\section*{Two spurious electrons in one readout: the small-$b$ premise in the gain-register spectrum}

\subsection*{The spectrum and its premises}

I take a gain register with $N$ stages. At each stage an electron is duplicated with probability $p$, independently of all others, so the mean gain of the whole register is $G=(1+p)^N$. The packet that enters is empty. Spurious electrons are born inside the register, and I ask for the charge $x$, in electrons, that leaves it in one readout.

My convention is that an electron born at a stage is multiplied by the later stages alone. With $m$ later stages its mean gain is $g=(1+p)^m$, where $m$ runs from $0$ to $N-1$. The number of births at a stage is Poisson distributed with mean $b$, independently from stage to stage. The probability of at least one birth at a stage is then $1-e^{-b}$, which is $b$ to first order.

For $g\gg1$ and small $p$, one electron gives an output with density $e^{-x/g}/g$. I derive this law below. Summing over birth stages, and replacing the sum over $m$ by an integral with $dm=dg/[g\ln(1+p)]$, I get
\begin{equation}
f_1(x)=\frac{b}{\ln(1+p)}\int_1^G\frac{e^{-x/g}}{g^2}\,dg
=r\,\frac{e^{-x/G}-e^{-x}}{x},\qquad r=\frac{b}{\ln(1+p)} .
\label{eq:density}
\end{equation}
The formula is meant for $x\gg1$: there the factor $e^{-x/g}$ suppresses the births with $g\ll x$, so the late births, for which the exponential law is not justified, drop out. Between one electron and $G$ electrons the density falls roughly as $1/x$, so the events pile up at low amplitude. The mean output follows from the stage sum itself:
\begin{equation}
\langle x\rangle=b\sum_{m=0}^{N-1}(1+p)^m=\frac{b\,(G-1)}{p}.
\label{eq:mean}
\end{equation}

The setting is $N=591$, $G=1000$ and $b=0.00001$. It fixes $p=G^{1/N}-1=0.0118$ and $\langle x\rangle=0.850$ electrons per readout.

\subsection*{Where the premise enters}

The assumption I want to examine is that a readout contains at most one spurious electron born in the register. It enters (\ref{eq:density}) at the sum over birth stages. That sum gives the expected number of events per unit amplitude. It becomes the probability density of the output if no two events share a readout, because two events in one readout are not seen at their separate amplitudes. They are seen once, at the sum.

The mean (\ref{eq:mean}) does not use the premise. Expectation values add whether or not births coincide, so the mean remains $b(G-1)/p$ when the premise is dropped. What changes is the shape of the spectrum.

Let $\nu(n)$ be the expected number of events of size $n$ electrons in one readout, and let $\Lambda=\sum_n\nu(n)=Nb$ be the expected number of events of any size. The number of events is Poisson distributed with mean $\Lambda$, and different events multiply independently. For $n\ge1$ the output probability is therefore
\begin{equation}
P(n)=e^{-\Lambda}\left[\nu(n)+\frac12\sum_{k=1}^{n-1}\nu(k)\,\nu(n-k)+\dots\right],
\label{eq:compound}
\end{equation}
where the dots stand for three or more events. The premise amounts to $P(n)=\nu(n)$. The first correction has two parts: the pair term, and the term $-\Lambda\nu(n)$ from expanding the prefactor.

\subsection*{Event sizes in whole electrons}

I count whole electrons, because the pair sum then closes in a simple form. Let $F_m(z)$ be the mean of $z^n$ for the output $n$ of one electron after $m$ stages. If I add a stage in front, the electron either stays single or becomes two, and each then passes $m$ stages:
\begin{equation}
F_{m+1}=(1-p)F_m+pF_m^2=F_m-pF_m(1-F_m).
\end{equation}
For $p\to0$ at fixed $g$, one stage advances $\ln g$ by $p$. The recursion becomes a differential equation with the starting value $F=z$ at $g=1$:
\begin{equation}
g\,\frac{\partial F}{\partial g}=-F(1-F),\qquad F_g(z)=\frac{z}{g-(g-1)z}.
\label{eq:pgf}
\end{equation}
Expanding in powers of $z$ gives the geometric law
\begin{equation}
P_g(n)=\frac1g\left(1-\frac1g\right)^{n-1},\qquad n\ge1 .
\end{equation}
For $g\gg1$ and $n$ comparable to $g$ it turns into the exponential law used in (\ref{eq:density}).

The sum over births, in the same continuous-gain form as before, is
\begin{equation}
\nu(n)=r\int_1^G\left(1-\frac1g\right)^{n-1}\frac{dg}{g^2}
=r\,\frac{q^n}{n},\qquad q=1-\frac1G .
\label{eq:nu}
\end{equation}
The integral is elementary because $dg/g^2$ is the differential of $1-1/g$. For $1\ll n\ll G^2$ I can write $q^n\simeq e^{-n/G}$, and (\ref{eq:nu}) agrees with (\ref{eq:density}), whose term $e^{-x}$ is then exponentially small.

The normalisation is consistent. From $\sum_{n\ge1}q^n/n=-\ln(1-q)=\ln G$ I get $\Lambda=r\ln G$, and $\ln G=N\ln(1+p)$ turns this into $Nb$.

\subsection*{The first correction}

In the pair term the powers of $q$ combine to $q^n$ for every way of splitting $n$. What remains is a sum that partial fractions resolve:
\begin{equation}
\sum_{k=1}^{n-1}\frac{1}{k(n-k)}=\frac1n\sum_{k=1}^{n-1}\left(\frac1k+\frac1{n-k}\right)=\frac{2H_{n-1}}{n},
\qquad H_j=\sum_{k=1}^{j}\frac1k ,
\end{equation}
with $H_0=0$. The pair term is therefore $r^2q^nH_{n-1}/n=\nu(n)\,rH_{n-1}$. Together with $-\Lambda\nu(n)=-\nu(n)\,r\ln G$ it gives
\begin{equation}
P(n)=\nu(n)\,\bigl[1+\varepsilon(n)+O(r^2)\bigr],\qquad
\varepsilon(n)=r\,\bigl(H_{n-1}-\ln G\bigr).
\label{eq:eps}
\end{equation}

I read the two parts as a transfer of events. The term $-r\ln G$ removes from amplitude $n$ those events that have a companion in the same readout. The term $rH_{n-1}$ adds the pairs whose sizes sum to $n$. At $n=1$ no pair can contribute, and $\varepsilon(1)=-r\ln G=-Nb$. This value does not depend on the gain.

For $n\gg1$ I use $H_{n-1}=\ln n+\gamma-1/(2n)+\dots$, with $\gamma$ Euler's constant, and obtain
\begin{equation}
\varepsilon(n)\simeq r\left[\ln\frac nG+\gamma\right].
\label{eq:large}
\end{equation}
The correction is negative at low amplitude and positive at high amplitude. It changes sign near $n=Ge^{-\gamma}+\frac12$, where the $\frac12$ comes from the term $-1/(2n)$.

Replacing $H_{n-1}$ by $\ln n+\gamma$ is the step from (\ref{eq:eps}) to (\ref{eq:large}), and the figure shows $\varepsilon(n)$ before and after it for $N=591$, $G=1000$ and $b=0.00001$, with the values at whole $n$ joined by a smooth line. The two curves separate visibly only at the first few electrons, where the form for large $n$ makes the correction too small in magnitude. Beyond that they rise together, as a straight line on the logarithmic axis, and pass from negative to positive at the marked amplitude.

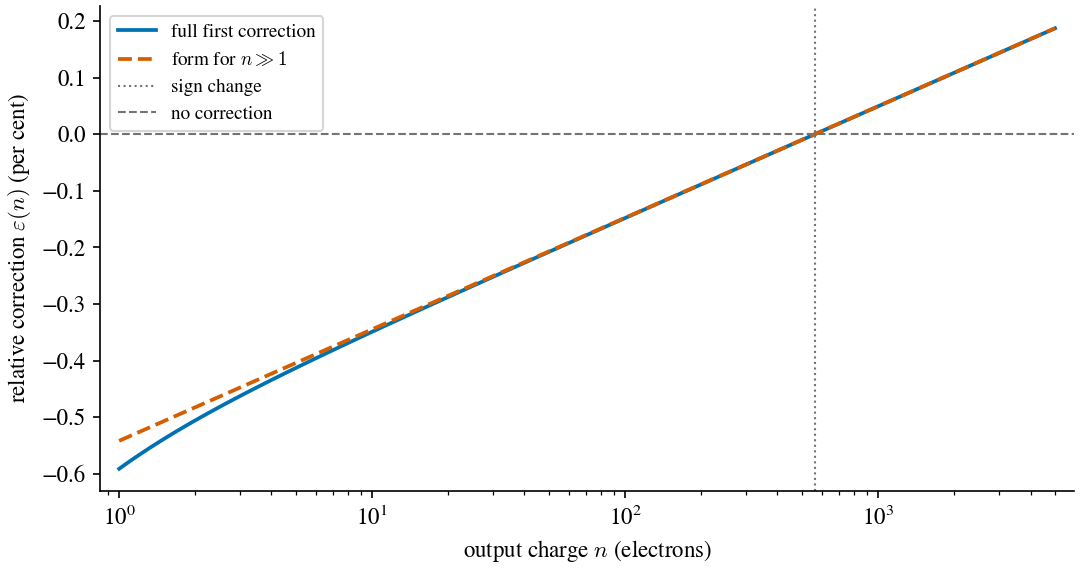

\subsection*{Check against all orders in $b$}

The compound Poisson sum can be done completely within the continuous-gain model. The mean of $z^n$ for the total output is
\begin{equation}
\exp\left[\sum_{n\ge1}\nu(n)(z^n-1)\right]
=\exp\bigl[-r\ln(1-qz)-r\ln G\bigr]=\bigl[G(1-qz)\bigr]^{-r}.
\end{equation}
Its coefficients form a negative binomial distribution,
\begin{equation}
P(n)=G^{-r}\,q^n\,\frac{\Gamma(n+r)}{\Gamma(r)\,n!},\qquad
\frac{P(n)}{\nu(n)}=G^{-r}\,\frac{\Gamma(n+r)}{\Gamma(1+r)\,\Gamma(n)} .
\label{eq:nb}
\end{equation}
The derivative of the logarithm of this ratio with respect to $r$, taken at $r=0$, is $-\ln G+\psi(n)-\psi(1)$, where $\psi$ is the digamma function. Since $\psi(n)-\psi(1)=H_{n-1}$, I recover (\ref{eq:eps}).

\subsection*{The same correction from the continuous density}

I also want to see the correction come out of (\ref{eq:density}) directly, without whole electrons. Write $f_1=r\varphi$ and $c=1-1/G$. In the convolution of $\varphi$ with itself I split $1/[y(x-y)]$ into $(1/x)[1/y+1/(x-y)]$. The two halves are equal by symmetry, which leaves
\begin{equation}
(\varphi*\varphi)(x)=\frac2x\left[e^{-x/G}\int_0^{cx}\frac{1-e^{-t}}{t}\,dt
-e^{-x}\int_0^{cx}\frac{e^{t}-1}{t}\,dt\right].
\label{eq:conv}
\end{equation}
For $x\gg1$ the first integral tends to $\ln(cx)+\gamma$. The second grows as $e^{cx}/(cx)$, so after multiplication by $e^{-x}$ it is smaller than $e^{-x/G}$ by a factor of order $1/x$. Half the convolution, divided by $\varphi$, is then $\ln x+\gamma$ up to terms of order $1/x$ and $1/G$. The prefactor again subtracts $\ln G$. The corrected form of the quoted density, for $x\gg1$ and $G\gg1$, is
\begin{equation}
f(x)\simeq r\,\frac{e^{-x/G}-e^{-x}}{x}\left\{1+r\left[\ln\frac xG+\gamma\right]\right\},
\end{equation}
in agreement with (\ref{eq:large}).

\subsection*{Size in the setting}

Here $\Lambda=Nb=0.00591$ and $r=8.56 \times 10^{-4}$. Among the readouts that contain any spurious event, a share of 0.295 per cent contains two or more. The table lists $\nu(n)$ as the expected number of events in a million readouts, and the relative correction from (\ref{eq:eps}).

\begin{center}
\begin{tabular}{rrr}
$n$ & $\nu(n)$ per million readouts & $\varepsilon(n)$ in per cent\\
\hline
1 & 855 & −0.591\\
10 & 84.7 & −0.349\\
100 & 7.74 & −0.148\\
1000 & 0.315 & 0.0493\\
5000 & 0.00115 & 0.187\\
\end{tabular}
\end{center}

The sign changes near $n=562$. Since $H_{n-1}$ increases with $n$, the correction rises steadily from $-\Lambda$ at one electron. It reaches $+\Lambda$ when $H_{n-1}=2\ln G$, that is near $n=G^2e^{-\gamma}$, where $\nu(n)$ already carries a factor of about $e^{-n/G}=\exp(-Ge^{-\gamma})$. Below that amplitude the magnitude of $\varepsilon$ is bounded by $\Lambda$, which is 0.591 per cent.

One other replacement has to be kept apart from this. Integrating over $g$ instead of summing over stages changes the mean from $b(G-1)/p$ to $b(G-1)/\ln(1+p)$, a relative shift of 0.587 per cent. That is larger than $\varepsilon$ at $n=1000$. I use the integral for both the single events and the pairs, so the values of $\varepsilon$ above are the pile-up correction of the continuous-gain model and do not contain that shift.

The correction is proportional to $b$ at fixed $N$ and $G$. At one electron it would reach one tenth, to first order, for $b=1/(10N)$, which is 16.9 times the value in this setting.

\subsection*{Effect on a threshold count}

In photon counting I register a count when the output reaches a threshold of $T$ electrons. The single-event formula predicts the false-count probability
\begin{equation}
C_1(T)=r\sum_{n\ge T}\frac{q^n}{n}
=r\left[\ln G-\sum_{n=1}^{T-1}\frac{q^n}{n}\right].
\end{equation}
The first correction is the sum of $\nu(n)\varepsilon(n)$ over the same range. Over all $n\ge1$ the pair terms add up to $\Lambda^2/2$, the weight of a pair, and the prefactor removes $\Lambda^2$. The total is $-\Lambda^2/2$, so
\begin{equation}
\Delta C(T)=-\frac{\Lambda^2}{2}-r^2\sum_{n=1}^{T-1}\frac{q^n}{n}\bigl(H_{n-1}-\ln G\bigr).
\end{equation}

I set $T=100$ electrons. Then $C_1$ corresponds to 1560 false counts in a million readouts, and 73.6 per cent of the single events stay below the threshold. The relative correction $\Delta C/C_1$ is −0.0442 per cent. It is negative: two events that would each have crossed the threshold give one count, and at this threshold that loss outweighs the gain from pairs that cross together though neither would cross alone.

For a threshold above the sign change of $\varepsilon$ every term in the sum is positive, and so is $\Delta C$. At such thresholds the single-event formula underestimates the false counts.

\subsection*{Moments as a final control}

The correction must leave the mean unchanged. From $\sum_{n\ge1}q^nH_{n-1}=(G-1)\ln G$ and $\sum_{n\ge1}q^n=G-1$ I find
\begin{equation}
\sum_{n\ge1}n\,\nu(n)\,\varepsilon(n)=r^2\bigl[(G-1)\ln G-(G-1)\ln G\bigr]=0 .
\end{equation}
The second moment does change. Differentiating the same two series with respect to $q$ and multiplying by $q$ gives
\begin{equation}
\sum_{n\ge1}n^2\nu(n)\,\varepsilon(n)=r^2(G-1)^2 ,
\end{equation}
which is the square of the mean output in the continuous-gain model. The single-event second moment is $\sum_n n^2\nu(n)=rG(G-1)$, so the relative increase is $r(G-1)/G$, or 0.0855 per cent in this setting. Dropping the single-event premise thus moves weight from low to high amplitude at fixed mean, and in the spectrum the shift is governed by the two small numbers $r$ and $\Lambda=r\ln G$.